\section*{When the potential is not purely quartic: the mass exponent of bond-centred oxygen}

An oxygen atom of mass $m$ sits at the centre of a $\langle111\rangle$ bond in silicon and moves in the plane normal to that bond. Let $r$ be its distance from the bond axis. The premises are that the host atoms stay fixed, that the coordinate along the bond stays at zero, and that the potential is
\begin{equation}
V(r)=\lambda r^4 ,\qquad \lambda>0 .
\label{eq:quartic}
\end{equation}
From these follows the result under study: every level spacing is proportional to $(\hbar^4\lambda/m^2)^{1/3}$, so line frequencies scale as $m^{-2/3}$, whereas a harmonic potential gives $m^{-1/2}$. The assumption examined here is the word \emph{purely}: the absence of a term in $r^2$.

\subsection*{Step 1. Does symmetry forbid the quadratic term?}

\textbf{Predict first.} The bond centre has a threefold axis along the bond and a centre of inversion. Which terms up to fourth order in the in-plane displacement survive?

\textbf{Answer.} Inversion removes the odd orders. A term of order $n$ contains angular factors $e^{ik\varphi}$ with $|k|\le n$ and $n-k$ even, and the threefold axis keeps those with $k$ a multiple of 3. For $n=2$ and $n=4$ this leaves $k=0$. Measured from its value at $r=0$, the potential through fourth order is therefore
\begin{equation}
V(r)=\kappa r^2+\lambda r^4 ,
\label{eq:V}
\end{equation}
with no factor $\frac12$ in the definition of $\kappa$. Symmetry makes $V$ isotropic but does not make $\kappa$ vanish. Hydrostatic pressure strains the cubic crystal equally in all directions, keeps both symmetry elements, and so leaves the form (\ref{eq:V}) intact. Setting $\kappa=0$ is a separate assumption. Terms of sixth and higher order are left out in what follows.

\subsection*{Step 2. Where the assumption enters}

Measure length in units of $a$, with $r=a\rho$, and choose $a$ so that the kinetic scale $\hbar^2/(ma^2)$ equals the quartic scale $\lambda a^4$:
\begin{equation}
a=\left(\frac{\hbar^2}{m\lambda}\right)^{1/6},\qquad
E_*=\lambda a^4=\left(\frac{\hbar^4\lambda}{m^2}\right)^{1/3}.
\label{eq:scales}
\end{equation}
Dividing the Hamiltonian by $E_*$ gives
\begin{equation}
\frac{H}{E_*}=-\frac12\nabla_\rho^2+\rho^4+g\rho^2 ,\qquad
g=\frac{\kappa a^2}{E_*}=\frac{\kappa\, m^{1/3}}{\hbar^{2/3}\lambda^{2/3}} .
\label{eq:h}
\end{equation}

\textbf{Pause.} At which point does the proof of the $m^{-2/3}$ law need $\kappa=0$?

\textbf{Answer.} With $g=0$, the right-hand side of (\ref{eq:h}) contains no parameter. Its eigenvalues are pure numbers, and the mass enters the spectrum through $E_*$ alone. With $g\neq0$, the pure numbers become functions of $g$, and $g$ grows in magnitude as $m^{1/3}$. The mass then enters a second time.

\subsection*{Step 3. The first correction to a line}

Take the transition from the lowest state of angular momentum $l=0$ to the lowest state with $|l|=1$. An in-plane electric field induces it through a dipole linear in the displacement, because $r\cos\varphi$ changes $l$ by $\pm1$. Write its energy as
\begin{equation}
\Delta=E_*\,f(g),\qquad f(g)=\varepsilon_1(g)-\varepsilon_0(g),
\label{eq:Delta}
\end{equation}
where $\varepsilon_{|l|}$ is the lowest eigenvalue of (\ref{eq:h}) for that $|l|$.

\textbf{Predict first.} The states $l=+1$ and $l=-1$ are degenerate. Is degenerate perturbation theory needed for the term $g\rho^2$?

\textbf{Answer.} No mixing occurs, since $\rho^2$ conserves $l$. Each level shifts by its own mean value, taken in the purely quartic states:
\begin{equation}
f(g)=\delta+g\,d+O(g^2),\qquad
\delta=\varepsilon_1(0)-\varepsilon_0(0),\qquad
d=\langle\rho^2\rangle_1-\langle\rho^2\rangle_0 .
\label{eq:first}
\end{equation}
The two numbers come from diagonalising (\ref{eq:h}) at $g=0$ in thirty radial functions of a two-dimensional harmonic oscillator for each $|l|$:
\begin{equation}
\delta=1.9210,\qquad d=0.3770 .
\label{eq:numbers}
\end{equation}
Since $d>0$, a positive $\kappa$ raises the line and a negative $\kappa$ lowers it, to first order.

\subsection*{Step 4. The first correction to the exponent}

Define the logarithmic slope
\begin{equation}
\eta=\frac{g f'(g)}{f(g)}=\frac{g\,d}{\delta}+O(g^2).
\label{eq:eta}
\end{equation}

\textbf{Try it.} Take the logarithm of (\ref{eq:Delta}) and let $m$, $\lambda$ and $\kappa$ all vary. What multiplies each logarithmic change?

\textbf{Answer.} From (\ref{eq:scales}), $d\ln E_*=\frac13 d\ln\lambda-\frac23 d\ln m$. From (\ref{eq:h}), $d\ln|g|=d\ln|\kappa|+\frac13 d\ln m-\frac23 d\ln\lambda$. Adding the first to $\eta$ times the second gives
\begin{equation}
d\ln\Delta=-\left(\frac23-\frac{\eta}{3}\right)d\ln m
+\left(\frac13-\frac{2\eta}{3}\right)d\ln\lambda+\eta\,d\ln|\kappa| .
\label{eq:master}
\end{equation}
At fixed $\lambda$ and $\kappa$ the line scales locally as $m^{-s}$, with
\begin{equation}
s=\frac23-\frac{\eta}{3}=\frac23-\frac{g\,d}{3\delta}+O(g^2).
\label{eq:s}
\end{equation}
This is the first correction to the mass law.

\textbf{Check the far end.} For $\kappa>0$ and $g\to\infty$, set $\rho=g^{-1/4}\sigma$. The Hamiltonian (\ref{eq:h}) becomes $g^{1/2}$ times
\begin{equation}
-\frac12\nabla_\sigma^2+\sigma^2+g^{-3/2}\sigma^4 ,
\label{eq:far}
\end{equation}
whose quartic part dies out. The remaining oscillator has frequency $\sqrt2$, so $f\to\sqrt{2g}$, $\eta\to\frac12$ and $s\to\frac12$. Formula (\ref{eq:s}) thus joins the quartic exponent to the harmonic one. The distance between them is $\frac16$, and the correction $\eta/3$ covers the fraction $2\eta$ of it.

\textbf{Predict.} If $\kappa<0$, so that the potential has a hump at the bond centre, on which side of $\frac23$ does $s$ lie for small $|g|$?

\textbf{Answer.} Above it. A weak hump moves the exponent away from the harmonic value.

The first-order exponent from (\ref{eq:s}) is compared with the local exponent $s=\frac23-\frac{\eta}{3}$ from diagonalisation, both plotted against $g$ at fixed $\lambda$ and $\kappa$. The two curves touch at $g=0$, where $s=\frac23$. For larger positive $g$ the first-order line falls through the harmonic value $\frac12$, while the diagonalised exponent flattens and stays above it.

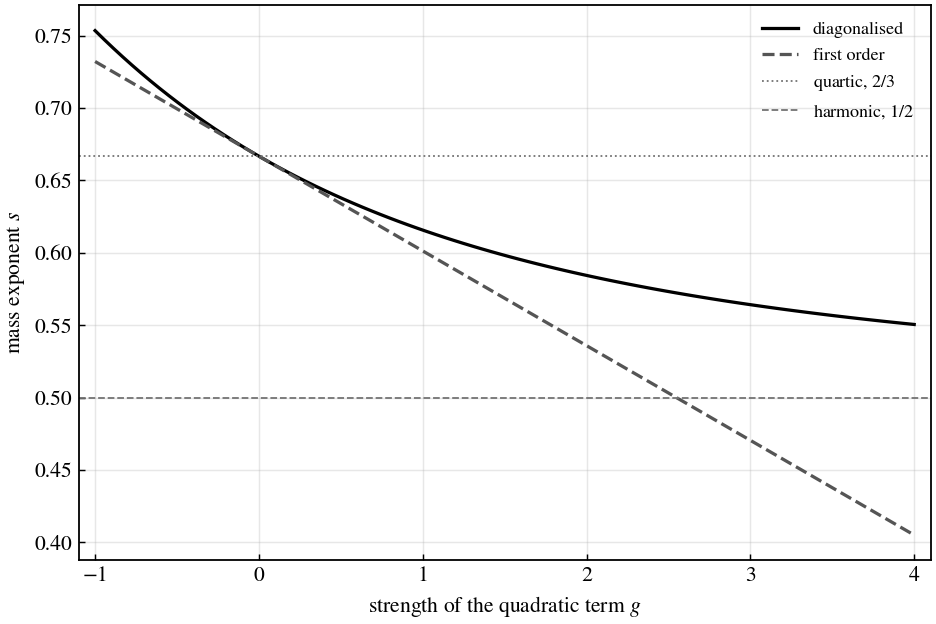

\subsection*{Step 5. How large is it in silicon under pressure?}

Consider the model with $m=16$ amu for $^{16}$O. The coefficients at zero pressure are assumed to be $\lambda_0=100$ meV\,\AA$^{-4}$ and $\kappa=5$ meV\,\AA$^{-2}$. The scales (\ref{eq:scales}) are then $a=0.371$ \AA{} and $E_*=1.90$ meV, and the strength of the quadratic term is $g=0.363$.

To connect $\lambda$ with pressure $P$, use linear elasticity. A strain $e$ equal along all three cube axes requires $-P=(C_{11}+2C_{12})e$, and the relative volume change is $3e$. The relative compression is therefore $P/B$, with
\begin{equation}
B=\frac{C_{11}+2C_{12}}{3}=97.8\ \mathrm{GPa},
\label{eq:B}
\end{equation}
from the compiled values $C_{11}=165.64$ GPa and $C_{12}=63.94$ GPa (Oses 2018). Let $\lambda$ respond linearly to compression while $\kappa$ stays fixed:
\begin{equation}
\lambda(P)=\lambda_0\left(1+\gamma\frac{P}{B}\right),
\label{eq:lamP}
\end{equation}
with an assumed $\gamma=10$. The line positions and exponents below belong to this model.

\textbf{Predict before reading the table.} Does pressure bring the mass exponent closer to $\frac23$ or take it further away?

\textbf{Answer.} Closer. At fixed $\kappa$, $g$ falls as $\lambda^{-2/3}$, so a stiffer quartic wall weakens the relative role of the quadratic term.

\begin{center}
\begin{tabular}{cccccc}
\hline
$P$ & $\lambda$ & $g$ & $\Delta/(hc)$ & $s$, first order & $s_{16/18}$ \\
(GPa) & (meV\,\AA$^{-4}$) & & (cm$^{-1}$) & from (\ref{eq:s}) & diagonalised \\
\hline
0 & 100 & 0.363 & 31.46 & 0.6429 & 0.6447 \\
1 & 110.2 & 0.340 & 32.36 & 0.6444 & 0.6459 \\
2 & 120.4 & 0.321 & 33.22 & 0.6457 & 0.6470 \\
\hline
\end{tabular}
\end{center}

The columns $g$, $\Delta/(hc)$ and first-order $s$ refer to $^{16}$O. The line positions and the last column use the full $f(g)$ from diagonalisation. The last column compares $^{16}$O with $^{18}$O, of mass 18 amu:
\begin{equation}
s_{16/18}=\frac{\ln(\Delta_{16}/\Delta_{18})}{\ln(m_{18}/m_{16})} .
\label{eq:pair}
\end{equation}

At zero pressure the first-order slope is $\eta=0.0712$. The quadratic term raises the line by 7.1\,\% to first order, and the exponent moves through 14\,\% of the distance from the quartic to the harmonic value. The first-order exponent and the diagonalised pair exponent differ by less than a quarter of the first-order correction.

In wavenumbers, start from the $^{16}$O line at zero pressure and scale it by the pure $m^{-2/3}$ law. The predicted $^{18}$O line is at 29.08 cm$^{-1}$. Diagonalisation with the quadratic term puts it at 29.16 cm$^{-1}$, which is 0.075 cm$^{-1}$ higher.

\subsection*{Step 6. Which measurement is more sensitive?}

\textbf{Predict.} The same $\eta$ alters the response to mass and the response to $\lambda$. Which exponent changes by the larger fraction of its own value?

\textbf{Answer.} Read both from (\ref{eq:master}) at fixed $\kappa$. The mass exponent falls from $\frac23$ by the fraction $\eta/2$. The exponent of $\lambda$ falls from $\frac13$ by the fraction $2\eta$, four times as much. In the model, first order at zero pressure gives $\frac13-\frac23\eta=0.2858$ for the exponent of $\lambda$. The two diagonalised lines at zero and 2 GPa give
\begin{equation}
\frac{\ln[\Delta(P)/\Delta(0)]}{\ln[\lambda(P)/\lambda_0]}=0.2925 .
\label{eq:t}
\end{equation}
A value of $\lambda(P)$ inferred from the line through $\Delta\propto\lambda^{1/3}$ therefore carries four times the relative error in its exponent that the mass law carries.

\textbf{Last exercise.} How large may $|\kappa|$ be if the first-order correction to $s$ is to stay within 0.01?

\textbf{Answer.} Set $|g|d/(3\delta)$ equal to the tolerance $\tau$ and insert $g=\kappa a^2/E_*$:
\begin{equation}
|\kappa|\le\frac{3\tau\,\delta\,E_*}{d\,a^2}=2.11\ \mathrm{meV}\,\mbox{\AA}^{-2}
\label{eq:kmax}
\end{equation}
for $^{16}$O at $\lambda=\lambda_0$. Because $E_*/a^2=\lambda a^2$ grows as $\lambda^{2/3}$, this bound widens when pressure raises $\lambda$.